\section*{Appendix: Limits and scaling of the quadratic Zeeman shift of a $J=0$ level}

\subsection*{Model and dimensionless groups}

Consider one Russell--Saunders term with $L=S\ge1$, uncoupled from other terms, in a static field $B$ along $z$. Units are SI, angular momenta are measured in units of $\hbar$, and $\sigma=S(S+1)$. The orbital $g$ factor is 1, and the spin $g$ factor is 2 until stated otherwise. The Hamiltonian is
\begin{equation}
H=\Delta\,(\mathbf L\cdot\mathbf S+\sigma)+\mu_B B\,(L_z+2S_z),\qquad \Delta>0 .
\label{eq:H}
\end{equation}
At $B=0$ the levels are $\Delta\lambda_J$ with $\lambda_J=J(J+1)/2$, so $J=0$ lies at zero and $\Delta$ is the interval to $J=1$.

Equation~\eqref{eq:H} contains two energies. By dimensional analysis the level that starts from $J=0$ has the energy
\begin{equation}
E=\Delta\,\varepsilon(x),\qquad x=\frac{B}{B_0},\qquad B_0=\frac{\Delta}{\mu_B},
\end{equation}
where the function $\varepsilon$ depends on $S$. A temperature $T$, a mean square radius $Q$ and a hyperfine constant $a$, introduced below, each add one energy and hence one ratio:
\begin{equation}
\beta=\frac{\Delta}{k_BT},\qquad \rho=\frac{m_eQ\Delta}{\sigma\hbar^2},\qquad \eta=\frac{a}{\Delta}.
\label{eq:groups}
\end{equation}

The projection $J_z=M$ is conserved, and for $M=0$ the operator $L_z+2S_z$ reduces to $S_z$. In the basis $|m\rangle=|m_L=-m,\,m_S=m\rangle$, with Condon--Shortley phases, this block is tridiagonal:
\begin{equation}
\frac{\langle m|H|m\rangle}{\Delta}=\sigma-m^2+xm,\qquad
\frac{\langle m+1|H|m\rangle}{\Delta}=\frac{\sigma-m(m+1)}{2}.
\label{eq:block}
\end{equation}
The off-diagonal elements are nonzero, so the eigenvalues do not cross and $\varepsilon$ is the lowest one at every $x$. The reflection $m\to-m$ reverses $x$, so $\varepsilon$ is even.

\subsection*{Weak field}

The state $|J=0\rangle$ has equal weight $1/(2S+1)$ on each $|m\rangle$, which gives
\begin{equation}
\langle S_z^2\rangle=\frac{\sigma}{3},\qquad \langle S_z^4\rangle=\frac{\sigma(3\sigma-1)}{15}.
\end{equation}
By the Wigner--Eckart theorem, $S_z$ connects $|J,0\rangle$ to $|J\pm1,0\rangle$ and has no diagonal element at $M=0$. With $v_J=|\langle J,0|S_z|J-1,0\rangle|$, the two averages equal $v_1^2$ and $v_1^2(v_1^2+v_2^2)$. Hence
\begin{equation}
v_1^2=|\langle 1,0|L_z+2S_z|0,0\rangle|^2=\frac{\sigma}{3},\qquad v_2^2=\frac{4\sigma-3}{15}.
\end{equation}
Perturbation theory with the denominators $\lambda_1=1$ and $\lambda_2=3$ gives $-v_1^2x^2$ in second order and $(v_1^4-v_1^2v_2^2/3)x^4$ in fourth order. For $x\ll1/S$, therefore,
\begin{equation}
E=-\frac{S(S+1)(\mu_BB)^2}{3\Delta}\left[1-\frac{11\sigma+3}{45}\,x^2+O(x^4)\right].
\label{eq:weak}
\end{equation}
For $^3P_0$ the leading shift is $-\tfrac23(\mu_BB)^2/\Delta$ and the bracket is $1-\tfrac59x^2+O(x^4)$.

Independent atoms of number density $n$, all in $J=0$ and dilute enough that each feels the applied field, have the Van Vleck susceptibility
\begin{equation}
\chi_0=-\mu_0n\left.\frac{\partial^2E}{\partial B^2}\right|_{B=0}
=\frac{2\mu_0n\mu_B^2\,S(S+1)}{3\Delta}.
\label{eq:chi}
\end{equation}
This is $\tfrac43\mu_0n\mu_B^2/\Delta$ for $^3P_0$ and $8\mu_0n\mu_B^2/\Delta$ for $^7F_0$.

\subsection*{Strong field and crossover}

For $x\gg S$ the lowest state of Eq.~\eqref{eq:block} approaches $|m=-S\rangle$. Its diagonal element is $S-Sx$, and it couples with strength $S$ to a state lying $x+2S-1$ higher. Thus
\begin{equation}
\varepsilon=-Sx+S-\frac{S^2}{x}+O(x^{-2}).
\label{eq:strong}
\end{equation}
The moment $-\partial E/\partial B$ starts as $2\sigma\mu_Bx/3$ and saturates as $\mu_B(S-S^2/x^2)$. The limit $\Delta\to0$ at fixed $B$ belongs to this Paschen--Back regime: $E$ tends to $-S\mu_BB$, and the $1/\Delta$ growth of Eq.~\eqref{eq:weak} is cut off. The leading asymptotes $-\sigma x^2/3$ and $-Sx$ cross at $x=3/(S+1)$.

For $S=1$ the characteristic equation of the block joins the two regimes:
\begin{equation}
\varepsilon(\varepsilon-1)(\varepsilon-3)=x^2(\varepsilon-2).
\label{eq:cubic}
\end{equation}
Its roots are analytic in $y=x^2$ except at double roots. There $dy/d\varepsilon=0$, or
\begin{equation}
\varepsilon^3-5\varepsilon^2+8\varepsilon-3=0 .
\end{equation}
This equation has one real root, $\varepsilon_c=$ 0.534, at which $y=$ −0.419. As $\varepsilon$ rises from 0 to $\varepsilon_c$, $y$ falls monotonically from 0, so this branch point lies on the $J=0$ branch. The complex pair of roots has $|y|=$ 4.64, farther from the origin. The weak-field series for $^3P_0$ therefore converges for $|x|<x_c$, with $x_c=$ 0.647, below the crossing of the asymptotes at $x=3/2$.

A single smooth bend, from slope 2 to slope 1 on logarithmic axes, takes the $^3P_0$ level from the quadratic Zeeman regime to the Paschen--Back regime. The figure shows $-\varepsilon$ for the lowest root of Eq.~\eqref{eq:cubic}, which stays below both leading asymptotes, $2x^2/3$ and $x$, and reaches only 0.59 of their common value where they cross. Nothing singular happens at $x_c$, because the branch points that limit the weak-field series lie at imaginary field.

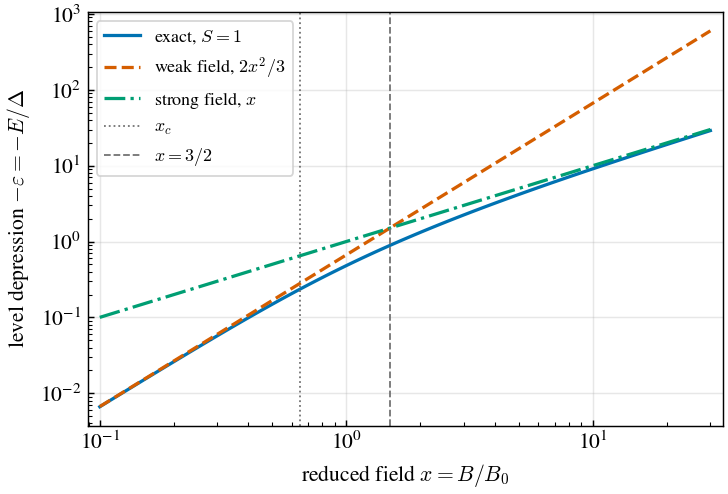

\subsection*{Temperature}

Let the nine states of a $^3P$ term be in thermal equilibrium, with zero-field partition function $\mathcal Z=1+3e^{-\beta}+5e^{-3\beta}$. Expanding the free energy to order $B^2$ gives $\chi=(\mu_0n\mu_B^2/\Delta)F(\beta)$, where
\begin{equation}
\mathcal ZF=\beta\sum_{J=1}^{2}d_Je^{-\beta\lambda_J}
+2\sum_{J=0}^{1}w_J\,\frac{e^{-\beta\lambda_J}-e^{-\beta\lambda_{J+1}}}{\lambda_{J+1}-\lambda_J}.
\end{equation}
Here $d_J$ and $w_J$ are the squared elements of $L_z+2S_z$, summed over $M$, within level $J$ and between $J$ and $J+1$. The Land\'e factor $3/2$ gives $d_1=9/2$ and $d_2=45/2$, while $w_0=v_1^2=2/3$. The trace of $(L_z+2S_z)^2$ is $30=d_1+d_2+2(w_0+w_1)$, which fixes $w_1=5/6$. Then
\begin{equation}
F=\frac{\frac43+\left(\frac92\beta-\frac12\right)e^{-\beta}+\left(\frac{45}{2}\beta-\frac56\right)e^{-3\beta}}{1+3e^{-\beta}+5e^{-3\beta}},
\end{equation}
with the limits
\begin{equation}
F=\begin{cases}
\frac43+\frac92(\beta-1)e^{-\beta}+O(\beta e^{-2\beta}), & \beta\gg1,\\[4pt]
\frac{10}{3}\beta\left[1-\frac{8}{15}\beta+O(\beta^2)\right], & \beta\ll1 .
\end{cases}
\end{equation}
The cold limit recovers Eq.~\eqref{eq:chi} with an activated correction. The hot limit is a Curie law from which $\Delta$ cancels at leading order. The two leading terms cross at $k_BT=5\Delta/2$. Because $F$ vanishes at $\beta=0$ and approaches $4/3$ from above, it passes through a maximum, which lies at $\beta=$ 1.99 and has $\chi/\chi_0=$ 1.37.

\subsection*{Diamagnetism, spin anomaly and nuclear spin}

The diamagnetic operator is $(e^2B^2/8m_e)\sum_ir_i^2\sin^2\theta_i$, summed over the electrons. A $J=0$ state is isotropic, so $\sin^2\theta_i$ averages to $2/3$ and the first-order shift is $e^2B^2\langle\sum_ir_i^2\rangle/12m_e$. A $^1S_0$ level is annihilated by $L_z+2S_z$ and has this shift but no Van Vleck term.

For a transition from $^1S_0$ up to the $J=0$ level, let $Q$ be the upper value of $\langle\sum_ir_i^2\rangle$ minus the lower one. With $\mu_B=e\hbar/2m_e$, the ratio of the diamagnetic to the Van Vleck contribution is $-\rho$, as defined in Eq.~\eqref{eq:groups}. For $|\rho|\ll1$ the quadratic shift scales as $1/\Delta$, with relative correction $-\rho$. For $|\rho|\gg1$ it is independent of $\Delta$, with relative correction $-1/\rho$. It changes sign at $\rho=1$. Under hydrogenic scaling with an effective charge $Z$, namely $\Delta\propto Z^4$ and $Q\propto Z^{-2}$, the Van Vleck coefficient falls as $Z^{-4}$, $B_0$ grows as $Z^4$ and $|\rho|$ as $Z^2$.

For a general spin factor $g_s$, the identity $L_z+g_sS_z=J_z+(g_s-1)S_z$ replaces $x$ by $(g_s-1)x$ in $\varepsilon$.

Now add a nuclear spin $I$ with the model coupling $a\,\mathbf I\cdot\mathbf S$, and take $x$ and $|\eta|I$ both small compared with $1/S$. For $g_s=2$ the perturbation is $\Delta(xJ_z+\mathbf u\cdot\mathbf S)$ with $\mathbf u=x\hat{\mathbf z}+\eta\mathbf I$. In the $J=0$ state $J_z$ gives zero and $\langle S_iS_j\rangle=\delta_{ij}\sigma/3$. The second-order energy is thus $-\sigma\Delta\mathbf u^2/3$, or
\begin{equation}
\varepsilon=-\frac{\sigma}{3}\left[x^2+2\eta m_Ix+\eta^2I(I+1)\right].
\label{eq:hfs}
\end{equation}
The linear term exceeds the quadratic one for $x<2|\eta m_I|$, and it cancels in the mean over $\pm m_I$. The direct nuclear Zeeman energy enters both levels equally at first order and drops out of a transition that conserves $m_I$. To this order the mean frequency of the $\pm m_I$ components of $^1S_0\to{}^3P_0$ moves from its zero-field value by
\begin{equation}
\delta\nu=-KB^2,\qquad K=K_0\left[(g_s-1)^2-\rho\right],\qquad K_0=\frac{2\mu_B^2}{3h\Delta}.
\label{eq:clock}
\end{equation}

\subsection*{Numbers for a model of the Al$^+$ clock level}

Represent the $3s3p\,{}^3P_0$ level of Al$^+$ by $S=1$ and the assumed parameters $\Delta/h=$ 1.8 THz, $Q=$ 3 $a_0^2$ (with $a_0$ the Bohr radius), $I=$ 2.5 and $a/h=$ 1.5 GHz. All the following values belong to this model. For $g_s=2$ its scales are:

\begin{center}
\begin{tabular}{lll}
\hline
Scale & Expression & Value\\
\hline
Linear and quadratic terms equal, $|m_I|=5/2$ & $5\eta B_0$ & 0.536 T\\
Quartic term 1\% of quadratic term & $3B_0/(10\sqrt5)$ & 17.3 T\\
Radius of convergence & $x_cB_0$ & 83.2 T\\
Field unit & $B_0$ & 129 T\\
Field asymptotes cross & $3B_0/2$ & 193 T\\
Temperature unit & $\Delta/k_B$ & 86.4 K\\
Maximum of $\chi$ & $dF/d\beta=0$ & 43.4 K\\
Curie term equals $\chi_0$ & $5\Delta/2k_B$ & 216 K\\
\hline
\end{tabular}
\end{center}

The susceptibility per ion in $J=0$ is $\chi_0/n=$ 0.121 \AA$^3$, and $K_0=$ 72.55 Hz/mT$^2$. The free-electron value of $g_s$ raises the coefficient by 0.464\%, and diamagnetism lowers it by the smaller amount $\rho=$ 0.0410\%. Equation~\eqref{eq:clock} then gives $K=$ 72.86 Hz/mT$^2$.

At $B=$ 1 mT the mean shift is $\delta\nu=$ −72.9 Hz, and the quartic term of Eq.~\eqref{eq:weak} is 2.44 nHz. The linear term of Eq.~\eqref{eq:hfs} displaces the $m_I=\pm5/2$ components by 38.9 kHz in opposite directions. This field lies below every field scale in the table: each component moves mainly linearly with $B$, while their mean follows the quadratic law.